# The pull of a graphene sheet, read from one maximum

A carbon atom sits at height $z$ above a graphene sheet and is attracted to every atom in it. Divide the sheet into rings centred below the atom. A wider ring holds more atoms, but they are farther away. The figure shows how much attraction energy $w$ each ring contributes per unit of its width, for three heights. Neither the total attraction energy $W$ nor the force on the atom is plotted, yet both follow from the highest point of a curve.

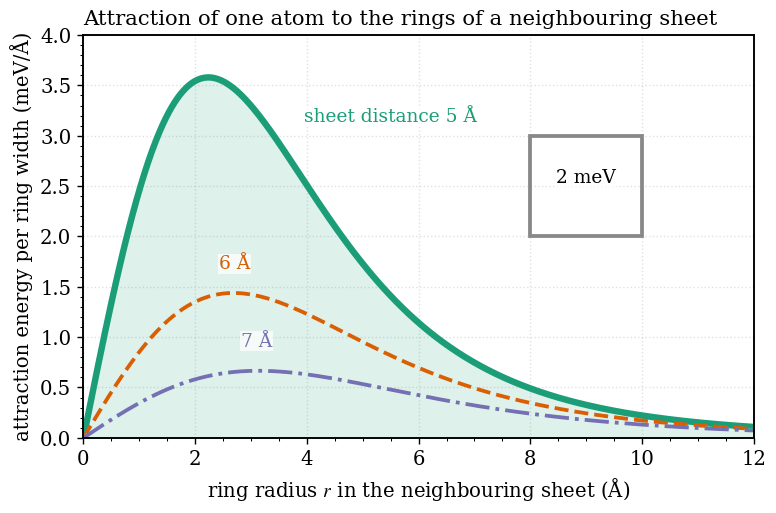

**Model.** Each pair of atoms contributes $-C_6/d^6$ at separation $d$, with the D2 coefficient for carbon and no damping. The sheet, stretched by 1 % in one direction, is treated as a continuous plane with $\rho$ atoms per area. For a real sheet at 5 Å, damping and orbital overlap may matter; both are left out here.

**Claim.** If a curve has its maximum $w_p$ at radius $r_p$, then

$$W=2.16\,r_p\,w_p,\qquad F=3.86\,w_p,$$

where $F$ is the force pulling the atom towards the sheet. Neither $C_6$ nor $\rho$ is needed.

**Proof.** A ring of radius $r$ and width $dr$ holds $2\pi\rho r\,dr$ atoms at distance $\sqrt{r^2+z^2}$. With $B=2\pi\rho C_6$,

$$w(r)=\frac{B\,r}{(r^2+z^2)^3}.$$

Setting $dw/dr=0$ gives $r^2+z^2=6r^2$, so $z^2=5r_p^2$. At the maximum, therefore,

$$w_p=\frac{B\,r_p}{(6r_p^2)^3}=\frac{B}{216\,r_p^5}.$$

The area under the whole curve is

$$W=\int_0^\infty w\,dr=\frac{B}{4z^4}=\frac{B}{100\,r_p^4}.$$

Dividing the two results gives $W=\frac{216}{100}\,r_p w_p$. Since $W\propto z^{-4}$, the force is $F=4W/z$. Inserting $z=\sqrt5\,r_p$ cancels the radius:

$$F=\frac{8.64}{\sqrt5}\,w_p=3.86\,w_p.\qquad\blacksquare$$

**Test of the energy.** The top of the solid teal curve lies near $r_p=2.2$ Å and $w_p=3.6$ meV/Å. The claim predicts

$$W\approx2.16\times2.2\times3.6\approx17\ \text{meV}.$$

Now measure the shaded area without using the formula. Cut it into six strips, each as wide as the grey box, and read the curve at the middle of each strip: $r=1,3,5,7,9,11$ Å. The box is 1 meV/Å high, so the sum of the six heights in meV/Å is the number of boxes that fit into the area. The sum is about 8.7, which makes 17.4 meV.

The tail beyond 12 Å adds a fraction $(25/169)^2$, or about 2 %. The flat strips, for their part, slightly overestimate the area under the rounded top. Within these errors, the count and the prediction agree.

**Test of the force.** From $F=4W/z\propto z^{-5}$, the pull should weaken by $(6/5)^5\approx2.5$ between 5 and 6 Å. If $F$ is a fixed multiple of $w_p$, the solid and dashed maxima must have the same ratio. Read their heights and divide: they do.

**Your estimate.** At 5 Å the pull is $3.86\times3.6\approx14$ meV/Å. For the pull at 7 Å, you need only the height of the dash-dotted maximum. That top is so broad that its radius is hard to place by eye, but the force formula doesn't ask for it.